## Appendix: Concentration-independent diffusivity in the adjoint gradient

### Result and assumption

Let $C(\mathbf x,t)$ be the hydrogen concentration in a silicon nitride region $\Omega$ during an anneal of duration $T$. The density of the nitride varies with position and enters through a diffusivity $D(\mathbf x)>0$. The model is

$$C_t=\nabla\cdot(D\nabla C),\qquad D\,\mathbf n\cdot\nabla C=0\ \text{on}\ \partial\Omega ,$$

with a prescribed initial profile. A measured profile $C_m(\mathbf x)$ at time $T$ defines the misfit

$$J=\tfrac12\int_\Omega\left(C(\mathbf x,T)-C_m\right)^2d\mathbf x .$$

The gradient $G(\mathbf x)=\delta J/\delta D(\mathbf x)$ is defined by $\delta J=\int_\Omega G\,\delta D\,d\mathbf x$. The adjoint result is

$$G=-\int_0^T\nabla\lambda\cdot\nabla C\,dt,\qquad -\lambda_t=\nabla\cdot(D\nabla\lambda),\qquad \lambda(T)=C(T)-C_m ,$$

with $D\,\mathbf n\cdot\nabla\lambda=0$ on $\partial\Omega$.

The assumption examined here is that $D$ depends on position but not on $C$. To drop it, replace the diffusivity by $D(\mathbf x)\,g(C)$ with a smooth function $g>0$. The function $g$, the initial profile and $C_m$ are held fixed while $D(\mathbf x)$ is varied, and all fields are taken smooth enough for integration by parts.

### Where the assumption enters

A change $\delta D$ produces a change $y=\delta C$ with $y(0)=0$. The flux term $g(C)\nabla C$ changes by

$$g\nabla y+g'(C)\,y\,\nabla C=\nabla(g\,y).$$

The linearised state equation is therefore

$$y_t=\nabla\cdot\left[D\nabla(g\,y)+\delta D\,g\nabla C\right],$$

and the normal component of the bracket vanishes on $\partial\Omega$. Multiply by $\lambda$ and integrate by parts in space. With $D\,\mathbf n\cdot\nabla\lambda=0$ all boundary terms vanish, and

$$\int_\Omega\lambda y_t\,d\mathbf x=\int_\Omega g\,y\,\nabla\cdot(D\nabla\lambda)\,d\mathbf x-\int_\Omega\delta D\,g\,\nabla C\cdot\nabla\lambda\,d\mathbf x .$$

Choose $\lambda$ to satisfy

$$-\lambda_t=g(C)\,\nabla\cdot(D\nabla\lambda),\qquad \lambda(T)=C(T)-C_m. \tag{A1}$$

Then $\delta J=\int_\Omega\lambda(T)y(T)\,d\mathbf x=\int_0^T\!\int_\Omega(\lambda y)_t\,d\mathbf x\,dt$. The terms in $y$ cancel, which leaves

$$G=-\int_0^T g(C)\,\nabla C\cdot\nabla\lambda\,dt. \tag{A2}$$

Setting $g=1$ returns the original result. The assumption thus enters in three places:

- the state $C$ is computed with $g=1$;
- the factor $g$ in (A1) stands outside the divergence, so the adjoint equation no longer has the form of the state equation run backwards;
- the integrand of (A2) carries a local factor $g$.

### First correction

Let $\bar C$ be the spatial mean of $C$, which zero flux keeps constant, and let $A$ be a fixed concentration scale. Take

$$g(C)=1+\varepsilon\,\frac{C-\bar C}{A},$$

so that $D(\mathbf x)$ is the diffusivity at $C=\bar C$. Expand $C=C_0+\varepsilon C_1+\dots$, $\lambda=\lambda_0+\varepsilon\lambda_1+\dots$ and $G=G_0+\varepsilon G_1+\dots$, and write $s=(C_0-\bar C)/A$. The terms of first order in $\varepsilon$ are

$$C_{1,t}=\nabla\cdot(D\nabla C_1)+\nabla\cdot(D\,s\nabla C_0),\qquad C_1(0)=0,$$

$$-\lambda_{1,t}=\nabla\cdot(D\nabla\lambda_1)+s\,\nabla\cdot(D\nabla\lambda_0),\qquad \lambda_1(T)=C_1(T),$$

$$G_1=-\int_0^T\left(s\nabla C_0\cdot\nabla\lambda_0+\nabla C_1\cdot\nabla\lambda_0+\nabla C_0\cdot\nabla\lambda_1\right)dt. \tag{A3}$$

Both $C_1$ and $\lambda_1$ have zero normal derivative on $\partial\Omega$. The three terms of (A3) are the local factor, the change of state and the change of adjoint.

### Closed form for a nitride film

Consider a film $0\le x\le L$ with sealed faces. The unknown density profile is to be inferred from $D(x)$, and the calibration starts from a uniform guess $D_0$. Let $k=\pi/L$, and let the initial and measured profiles be

$$C(x,0)=\bar C+A\cos kx,\qquad C_m=\bar C+M\cos kx .$$

The face $x=0$ is the hydrogen-rich one. Define

$$\tau=D_0k^2t,\qquad \theta=D_0k^2T,\qquad q=e^{-\theta},\qquad P=Aq-M .$$

The zeroth-order fields are $C_0=\bar C+Ae^{-\tau}\cos kx$ and $\lambda_0=Pe^{-(\theta-\tau)}\cos kx$. The product of their exponentials is $q$ at every time, so

$$G_0=-\frac{\theta APq}{D_0}\sin^2kx. \tag{A4}$$

**State.** Here $s=e^{-\tau}\cos kx$, and the source of $C_1$, divided by $D_0k^2$, is $-Ae^{-2\tau}\cos2kx$. The second harmonic decays at rate 4 in the variable $\tau$. Hence $C_1=A\,v(\tau)\cos 2kx$ with

$$v'=-4v-e^{-2\tau},\qquad v=-\tfrac12\left(e^{-2\tau}-e^{-4\tau}\right).$$

**Adjoint.** The source of $\lambda_1$, divided by $D_0k^2$, is $-Pq\cos^2kx=-\tfrac12Pq(1+\cos2kx)$. The solution is $\lambda_1=w_0(\tau)+w_2(\tau)\cos2kx$. The part $w_0$ has no gradient in $x$ and drops out of (A3). The other part is

$$w_2=-\frac{Pq}{8}\left(1-e^{-4(\theta-\tau)}\right)+A\,v(\theta)\,e^{-4(\theta-\tau)} .$$

Its first term comes from the source, its second from the end value $C_1(T)$.

**Gradient.** Because $\sin kx\sin2kx=2\sin^2kx\cos kx$, all terms of (A3) share one spatial shape:

$$G_1=\frac{APq}{D_0}\,\Gamma\,\sin^2kx\cos kx,\qquad \Gamma=\Gamma_g+\Gamma_C+\Gamma_\lambda+\Gamma_T .$$

The time integrals give

$$\Gamma_g=-(1-q),\qquad \Gamma_C=2(1-q)-\tfrac23(1-q^3),$$

$$\Gamma_\lambda=\tfrac12(1-q)-\tfrac q6(1-q^3),\qquad \Gamma_T=\frac{2A}{3P}\,q^2(1-q^2)(1-q^3).$$

They belong in turn to the local factor, the changed state, the adjoint source and the adjoint end value. Dividing by (A4) for $P\neq0$ gives

$$\frac{\varepsilon G_1}{G_0}=\varepsilon R\cos kx,\qquad R=-\frac{\Gamma}{\theta}. \tag{A5}$$

Three consequences follow.

1. The integral of $\sin^2kx\cos kx$ over the film is zero. The sensitivity of $J$ to a uniform change of $D$ therefore has no correction of first order in $\varepsilon$. The correction acts on the difference between the two halves of the film, which is the information sought about a density gradient.
2. For $\theta\to0$ at fixed $M\neq A$, $R\to1$. The correction then reduces to the local factor $1+\varepsilon\cos kx$.
3. For $P\to0$ at fixed $q$ between 0 and 1, $G_0$ vanishes but $G_1$ does not, because $P\,\Gamma_T$ stays finite. The relative correction grows as $A/P$ when the concentration-independent model approaches its best fit.

### Check by differentiating the state twice

The result can be checked without an adjoint. Set $D=D_0(1+\eta\cos kx)$. By the definition of the gradient,

$$\left.\frac{\partial^2J}{\partial\varepsilon\,\partial\eta}\right|_{0}=\int_0^LG_1D_0\cos kx\,dx=\frac{L}{8}\,APq\,\Gamma. \tag{A6}$$

For the direct route, the term of $C$ linear in $\eta$ alone is $A\,z(\tau)\cos2kx$, where

$$z'=-4z-e^{-\tau},\qquad z=-\tfrac13\left(e^{-\tau}-e^{-4\tau}\right).$$

The term in $\varepsilon\eta$ contributes to the mixed derivative through its first harmonic $A\,Y(\tau)\cos kx$, since the zeroth-order misfit is $P\cos kx$. Collecting the terms of order $\varepsilon\eta$ in the flux and projecting their divergence on $\cos kx$ gives

$$Y'=-Y-v-\tfrac12ze^{-\tau}-\tfrac14e^{-2\tau},\qquad Y(0)=0 .$$

Its solution at the end of the anneal is

$$Y(\theta)=q\left[\tfrac5{12}(1-q)-\tfrac16(1-q^3)-\tfrac1{24}(1-q^4)\right].$$

The mixed derivative of $J$ is then

$$\frac L2\left[A^2v(\theta)z(\theta)+AP\,Y(\theta)\right].$$

Inserting $v$, $z$ and $Y$ reproduces the right-hand side of (A6).

### Size of the correction

The numbers below describe a model nitride film. Its thickness is 100 nm and the anneal lasts 3600 s. The mean hydrogen concentration is 2 × 10²¹ cm⁻³, the initial amplitude $A$ is 10²¹ cm⁻³, and the made-up reading for $M$ is 3 × 10²⁰ cm⁻³. The uniform starting diffusivity is an assumed 2 × 10⁻¹⁵ cm²/s, and the concentration coefficient is an assumed $\varepsilon=$ 0.2. The diffusivity at the hydrogen-rich face thus starts above its value at $\bar C$ by the fraction $\varepsilon$.

These inputs give $\theta=$ 0.711, $q=$ 0.491 and $P/A=$ 0.191. Since $P$ is positive, the simulated profile has relaxed too little, and $G_0$ is negative inside the film: raising $D$ lowers $J$. The contributions to the amplitude $\varepsilon R$ in (A5) are as follows.

| Origin | Term | Contribution to $\varepsilon R$ (%) |
|---|---|---|
| Local factor in the integrand | $\Gamma_g$ | 14.3 |
| Changed state | $\Gamma_C$ | −12.1 |
| Source in the adjoint equation | $\Gamma_\lambda$ | −5.13 |
| End value of the adjoint | $\Gamma_T$ | −15.8 |
| Sum | $\Gamma$ | −18.7 |

The end-value term is larger in magnitude than the sum of the other three. The local factor has the opposite sign to the total. Inserting $g(C)$ into the gradient integral while keeping $C_0$ and $\lambda_0$ would therefore change the gradient in the wrong direction.

The local factor alone approaches the full amplitude $\varepsilon R$ only at small starting diffusivities; as $D_0$ rises, the full amplitude changes sign and grows more negative, while the local factor stays positive. Both are plotted against $D_0$ for the film of 100 nm annealed for 3600 s, with $\varepsilon=$ 0.2 and $M/A=$ 0.3 held fixed.

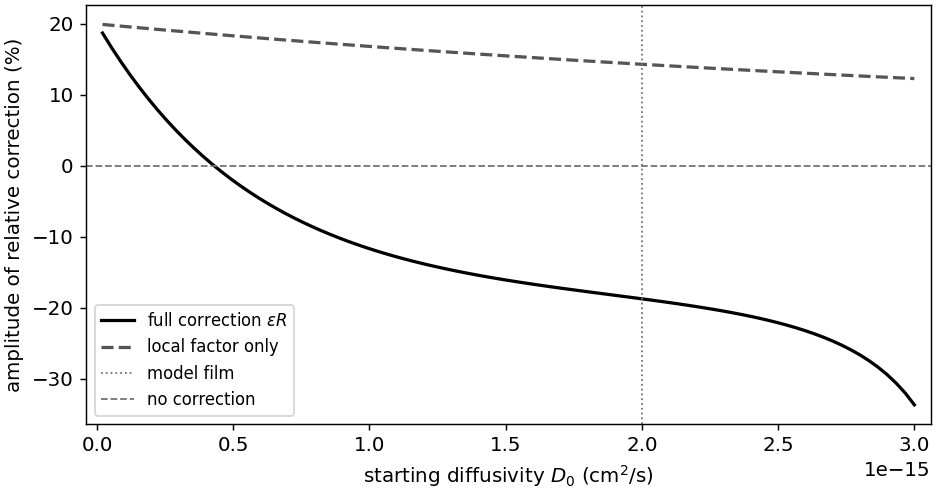

The relative correction depends on depth through $\cos kx$:

| Position $x/L$ | $\varepsilon G_1/G_0$ (%) |
|---|---|
| 1/4 | −13.2 |
| 1/2 | 0 |
| 3/4 | 13.2 |

The gradient is weakened in the hydrogen-rich half and strengthened in the other. A steepest-descent step with the corrected gradient raises $D$ less in the rich half than a step of the same step factor with $G_0$.

The correction can also be compared with the peak of $|G_0|$ at mid-film. The function $\sin^2kx\cos kx$ has its maximum $2/(3\sqrt3)$ at $\cos kx=1/\sqrt3$. The largest value of $|\varepsilon G_1|$ is therefore 7.21 % of the peak of $|G_0|$.

### Effect on the inferred density

The correction also moves the end point of the calibration. With $\varepsilon=0$ the reading is fitted by the uniform diffusivity

$$D_*=\frac{\ln(A/M)}{k^2T},$$

which is 3.39 × 10⁻¹⁵ cm²/s. At this value $q=q_*=M/A$ and $P=0$. For $\varepsilon\neq0$ the same uniform diffusivity leaves the first-order misfit $\varepsilon A\,v\cos2kx$, with $v$ taken at the end of the anneal.

A tilt $D=D_*(1-\eta\cos kx)$ adds $-\eta A\,z\cos2kx$. The two terms cancel at first order for

$$\eta=\varepsilon\,\frac{v}{z}=\frac{3\varepsilon}{2}\,\frac{q_*(1-q_*^2)}{1-q_*^3}. \tag{A7}$$

In the model film $\eta=$ 0.0842. The same reading is thus fitted by a uniform $D$ if the diffusivity is independent of concentration, and to first order by a tilted $D$ if it is not.

To express the tilt as density, assume the linear law

$$D=D_*\left[1-b\,\frac{\rho-\rho_0}{\rho_0}\right]$$

with an assumed slope $b=$ 5, where $\rho_0$ is the density at which $D=D_*$. The tilt then means

$$\frac{\rho-\rho_0}{\rho_0}=\frac{\eta}{b}\cos kx .$$

The density at the hydrogen-rich face exceeds that at the other face by $2\eta/b$ of $\rho_0$, which is 3.37 %. If the concentration dependence is present in the film but left out of the model, this density difference is missed: the calibration returns a uniform film.

These values hold to first order in $\varepsilon$ and, for (A7), in $\eta$, for sealed faces, cosine profiles and the assumed parameters of the model film.